Planarisation thickness after the merging of overgrown stripes

Model and conventions

A flat substrate carries a periodic array of long, parallel mask stripes of width m and thickness d, separated by windows of width w. Crystal grows in the windows, spreads sideways over the mask and meets the crystal from the next window. The problems below find the thickness at which the merged surface becomes flat, on five premises.

P1. Growth is selective: nothing nucleates on the mask, and the mask keeps its shape. All windows behave alike, and the cross-section does not change along the stripes.

P2. Each window fills with a flat front until the crystal is level with the top of the mask. That instant is t = 0.

P3. From t = 0 each crystal stripe is bounded by a flat top, parallel to the substrate, and by two plane side facets that start at the upper mask edges. The facets slope down towards the mask and make an angle A with the substrate plane, with 0 < A < π/2. The overgrown crystal stays in contact with the mask.

P4. The top advances along its normal at a constant rate v₀ > 0, and each facet along its own normal at a constant rate vf > 0. The rates do not depend on the size of a face and are the same before and after merging. Their ratio is r = vf/v₀.

P5. Each face ends where it intersects its neighbour, and no face of a new orientation or at a new place appears.

The coordinate z is the height above the top of the mask. The coordinate x runs across the stripes, with one mask stripe occupying 0 ≤ x ≤ m. The window thickness h is the height of the flat top above z = 0, so h = v₀t as long as the top exists. Measured from the window floor, the thickness is h + d.

Three corners of the cross-section are needed. The toe is where a facet meets the mask. The shoulder is where a facet meets the top. The vertex is where two facets meet at the bottom of a groove.

Problem 1. The motion of a corner

Two plane faces have outward unit normals n₁ = (sin θ₁, cos θ₁) and n₂ = (sin θ₂, cos θ₂), written as (x, z) components. A positive θ means that the face looks towards +x. The faces advance at normal rates v₁ and v₂ and are not parallel. Find the velocity (Vx, Vz) of their common corner.

Solution. A plane that advances at normal rate v consists of the points with x sin θ + z cos θ = vt + constant. The corner lies on both planes at every instant. Differentiating the two plane equations with respect to time gives

Vx sin θ₁ + Vz cos θ₁ = v₁,
Vx sin θ₂ + Vz cos θ₂ = v₂.

The determinant of this system is sin θ₁ cos θ₂ − cos θ₁ sin θ₂ = sin(θ₁ − θ₂), which is nonzero because the faces are not parallel. Cramer's rule gives

Vx = (v₁ cos θ₂ − v₂ cos θ₁)/sin(θ₁ − θ₂),
Vz = (v₂ sin θ₁ − v₁ sin θ₂)/sin(θ₁ − θ₂).   (1)

The mask surface enters this formula as a face with θ = 0 and rate zero.

Problem 2. The stripe before merging

Write the equations of the two facets that advance over the mask stripe 0 ≤ x ≤ m. Find the positions of the left toe and the left shoulder, and decide when the flat top widens.

Solution. The left facet has θ = A and passes through x = 0, z = 0 at t = 0. The right facet is its mirror image under x → m − x. Their equations are

left: x sin A + z cos A = vf t,
right: (m − x) sin A + z cos A = vf t.   (2)

For the toe, put θ₁ = A, v₁ = vf, θ₂ = 0 and v₂ = 0 in (1). Then Vz = 0 and Vx = vf/sin A, so the toe is at

xₜ = vf t/sin A.   (3)

For the shoulder, the second face is the top, with θ₂ = 0 and v₂ = v₀. Then Vz = v₀, and the shoulder is at

xₛ = ut, with u = (vf − v₀ cos A)/sin A.   (4)

The two terms of u have separate origins. At fixed height the facet moves outwards at vf/sin A. The shoulder also climbs the sloping facet at the vertical rate v₀, which carries it back towards the window at v₀ cot A.

Each top has two shoulders, so its width is w + 2ut. It widens when u > 0, that is, when vf > v₀ cos A or r > cos A. Problems 3 and 4 take this inequality as given, so that the top persists and h = v₀t throughout.

Problem 3. Merging

Find the time tₘ and the window thickness hₘ at which neighbouring stripes touch. Describe the surface at that instant.

Solution. Subtracting (4) from (3) gives

xₜ − xₛ = v₀t cos A/sin A = h cot A.

This is positive for 0 < A < π/2, so the toe runs ahead of the shoulder and the first contact is between the toes, on the mask surface. The gap between the facets widens upwards, so the contact encloses no void.

By symmetry the toes meet at xₜ = m/2, so (3) gives

tₘ = m sin A/(2vf),
hₘ = v₀tₘ = m sin A/(2r).   (5)

At this instant the mask is covered, but the surface is not flat. A V-groove reaches from the level of the tops down to the mask. Its depth is hₘ, and its opening, measured from shoulder to shoulder, is 2hₘ cot A.

Problem 4. The disappearance of the groove

Find the depth D and the opening G of the groove for t ≥ tₘ. Find the window thickness hₚ at which the groove disappears.

Solution. After merging, the two toes are replaced by the vertex. Put θ₁ = A, θ₂ = −A and v₁ = v₂ = vf in (1). This gives Vx = 0 and

Vz = 2vf sin A/sin(A + A) = vf/cos A.

The vertex therefore stays at x = m/2 and rises at vf/cos A. By P4 the facets still obey (2), and putting x = m/2 there gives the height of the vertex:

zᵥ = [vf t − (m/2) sin A]/cos A.   (6)

This vanishes at t = tₘ, in agreement with (5). The groove depth is the height of the top above the vertex, D = v₀t − zᵥ. With vf t = rh it becomes

D = (m/2) tan A − h (r − cos A)/cos A.   (7)

The opening is the distance between the two shoulders:

G = m − 2ut = m − 2(r − cos A) h/sin A = (2 cot A) D.   (8)

The ratio G/D is constant, so the groove keeps its shape while it shrinks. For r > cos A, both D and G fall linearly with h and reach zero together. Setting G = 0 gives the planarisation time

tₚ = m/(2u) = m sin A/[2(vf − v₀ cos A)].

Multiplying by v₀ gives the planarisation thickness:

hₚ = m v₀ sin A/[2(vf − v₀ cos A)] = m sin A/[2(r − cos A)], provided vf > v₀ cos A.   (9)

The condition has two equivalent readings: the shoulders move towards each other (u > 0), and the vertex rises faster than the top (vf/cos A > v₀). At tₚ the facets have shrunk to zero length and the neighbouring tops join into one plane, which goes on rising at v₀.

Neither w nor d appears in (9), and the rates enter through their ratio. Combining (7) and (9) expresses the depth through the thickness still to be grown:

D = (r/cos A − 1)(hₚ − h), for hₘ ≤ h ≤ hₚ.   (10)

Problem 5. The role of the condition

(a) Find the final shape of the surface for r = cos A and for r < cos A under premises P1 to P5.

(b) Suspend P5 for one instant and insert a small flat floor, parallel to the top and growing at v₀, at the bottom of the groove. Decide whether this changes hₚ when r > cos A.

Solution. (a) For r = cos A, equation (4) gives u = 0, so the shoulders stay above the mask edges. The toes still meet at tₘ. From then on the vertex and the top rise at the same rate, and (7) gives the constant depth (m/2) tan A.

For r < cos A, u is negative. The top narrows and vanishes at t = w/(2|u|), leaving a sharp ridge above the centre of the window. The ridge is a corner between faces with θ = A and θ = −A, so by (1) it rises at vf/cos A, as the vertex does. Once the top has vanished and the toes have met, in either order, each facet spans the horizontal distance (w + m)/2. The surface is then a sawtooth of constant depth [(w + m)/2] tan A. In neither case does the groove disappear under P1 to P5.

(b) The left end of the floor is a corner between the left facet and a horizontal face growing at v₀. These are the same two orientations and rates as at the shoulder, so by (1) this end moves along x at the velocity u. The right end moves at −u, and the floor width b obeys

db/dt = −2u.

By (8) the opening G changes at the same rate. For r > cos A both shrink, and the floor, being narrower than the opening, vanishes first. The facets have followed (2) throughout, so the V-groove is restored and hₚ is unchanged.

For r < cos A the same equation makes the floor widen. The lasting sawtooth of part (a) thus depends on P5, whereas (9) is unaffected by the inserted floor.

Problem 6. A check by material balance

For r > cos A, add up the cross-sectional area deposited on the top and on the facet between t = 0 and tₚ, in the half period −w/2 ≤ x ≤ m/2. Show that it equals the area of a flat layer of thickness hₚ.

Solution. In a time dt, a face of length L and normal rate v adds the area vL dt. The pieces at the corners are of order dt² and drop out of the rate.

Within the half period the top has length w/2 + ut. Using v₀tₚ = hₚ and utₚ = m/2, its contribution is

S₀ = v₀ (wtₚ/2 + utₚ²/2) = hₚ (w/2 + m/4).

The facet has length D/sin A, where D now stands for its vertical extent at any time. Before merging, D = v₀t rises linearly from zero to hₘ. After merging, D falls linearly to zero at tₚ, by (10). The time integral of D is thus the area of a triangle with base tₚ and height hₘ, namely hₘtₚ/2. With (5) in the form vf hₘ = m v₀ sin A/2, the facet contributes

Sf = vf hₘtₚ/(2 sin A) = m hₚ/4.

The sum is

S₀ + Sf = hₚ (w + m)/2.   (11)

This is the area of a rectangle of width (w + m)/2 and height hₚ, as a flat layer without voids requires. Of the material above z = 0 at planarisation, the fraction grown on the facets is Sf/(S₀ + Sf) = m/[2(w + m)].

Problem 7. Sensitivity and design limits

Compare hₚ with hₘ and find how strongly hₚ responds to a change of r at fixed m and A. Then find the conditions on r and on m under which the surface is flat by a prescribed window thickness H.

Solution. Dividing (9) by (5) gives

hₚ/hₘ = r/(r − cos A).   (12)

This ratio exceeds 1 and does not depend on the mask width. It tends to 1 for large r and grows without bound as r approaches cos A from above.

By (9), ln hₚ equals −ln(r − cos A) plus terms that do not contain r. Differentiation gives

d(ln hₚ)/d(ln r) = −r/(r − cos A) = −hₚ/hₘ.   (13)

To first order, a relative change of r therefore produces a relative change of hₚ that is opposite in sign and larger by the factor hₚ/hₘ.

The surface is flat by the thickness H when hₚ ≤ H. Since r − cos A is positive, (9) can be rearranged without reversing the inequality. At a given mask width the requirement is

r ≥ cos A + (m/2)(sin A)/H,   (14)

and at a given rate ratio it is

m ≤ 2(r − cos A) H/sin A.   (15)

Problem 8. SiGe overgrowth across a nitride mask

A model SiGe layer obeying P1 to P5 grows on a (0 0 1) substrate of cubic symmetry. The nitride stripes run along [1 −1 0] and have width m = 100 nm. The side facets are (1 1 1) and (−1 −1 1), and vf/v₀ = 0.9. Take as assumed model parameters a top growth rate v₀ = 0.2 nm/s, a nitride thickness d = 20 nm and a window width w = 60 nm.

(a) Find the facet tilt and check the condition for planarisation.
(b) Find the merging thickness and the planarisation thickness.
(c) Find the growth times and follow the groove as it closes.
(d) Find hₚ when r is lower or higher by 0.05.
(e) Decide whether the surface is flat at H = 110 nm, and find the limits on r and m that make it so.

Solution. (a) The tilt is the angle between the unit normals (1, 1, 1)/√3 and (0, 0, 1). Their scalar product gives cos A = 1/√3, so sin A = √(2/3) and A = 54.74°. The second facet has the same tilt. The ratio r = 0.9 exceeds cos A = 0.577, so the groove closes.

(b) With these values of sin A and cos A, equations (5) and (9) become

hₘ = m/(√6 r) = 45.4 nm,
hₚ = m/[√2 (√3 r − 1)] = 127 nm.

At merging the groove is 45.4 nm deep and 64.2 nm wide. Removing it takes a further 81.2 nm of growth, and hₚ/hₘ = 2.79. These values follow from m, A and r, without the assumed parameters.

With the assumed nitride thickness, the model layer measures 147 nm from the window floor at planarisation. With the assumed window width, 31.2 percent of the material above the mask level has grown on the facets.

(c) At the assumed v₀, each toe advances at 0.220 nm/s and each shoulder at 0.0790 nm/s. The stripes merge at tₘ = 227 s. The vertex then rises at 0.312 nm/s and catches up with the top at tₚ = 633 s. Both times are counted from the moment the windows are filled.

In the following table D is the vertical extent of the facet, equal to h before merging and given by (7) afterwards. The shoulder separation is G = m − 2xₛ at every stage.

Stage | h (nm) | t (s) | D (nm) | G (nm)
Stripes separate | 25 | 125 | 25.0 | 80.2
Toes meet | 45.4 | 227 | 45.4 | 64.2
Groove closing | 80 | 400 | 26.0 | 36.8
Thickness H | 110 | 550 | 9.2 | 13.1
Surface flat | 127 | 633 | 0 | 0

(d) Equation (13) gives the logarithmic sensitivity d(ln hₚ)/d(ln r) = −2.79. For the finite changes, (9) gives hₚ = 150 nm at r = 0.85 and hₚ = 110 nm at r = 0.95. Lowering r adds more thickness than raising it by the same amount saves.

(e) The thickness H = 110 nm lies between hₘ and hₚ. The nitride is covered, but by (10) a groove of depth 9.24 nm remains. By (14), a flat surface at H needs r ≥ 0.948 at the given mask width. By (15), it needs m ≤ 86.9 nm at the given rate ratio.

The limit (14) on r can be read from a plot of hₚ and hₘ against r, drawn on a logarithmic thickness axis for m = 100 nm and A = 54.74°. Between the two curves the nitride is covered but a groove remains, and this range grows without bound as r falls towards cos A = 0.577. The curve of hₚ crosses H = 110 nm at r = 0.948, so any larger ratio gives a flat surface by that thickness.

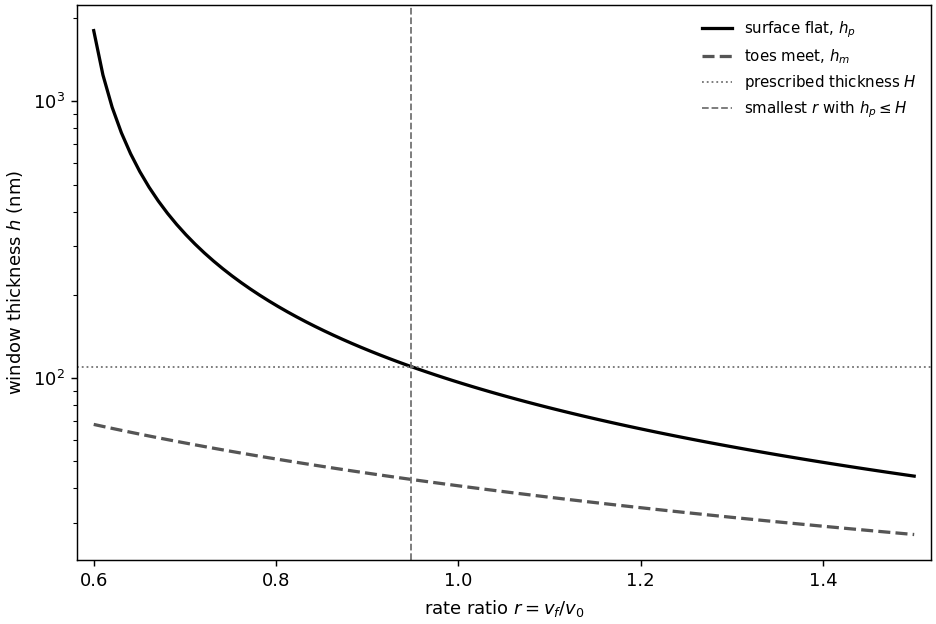

For the stated nitride width of 100 nm, with (1 1 1) facets and vf/v₀ = 0.9, the V-groove disappears at a window thickness of hₚ = 127 nm above the top of the mask.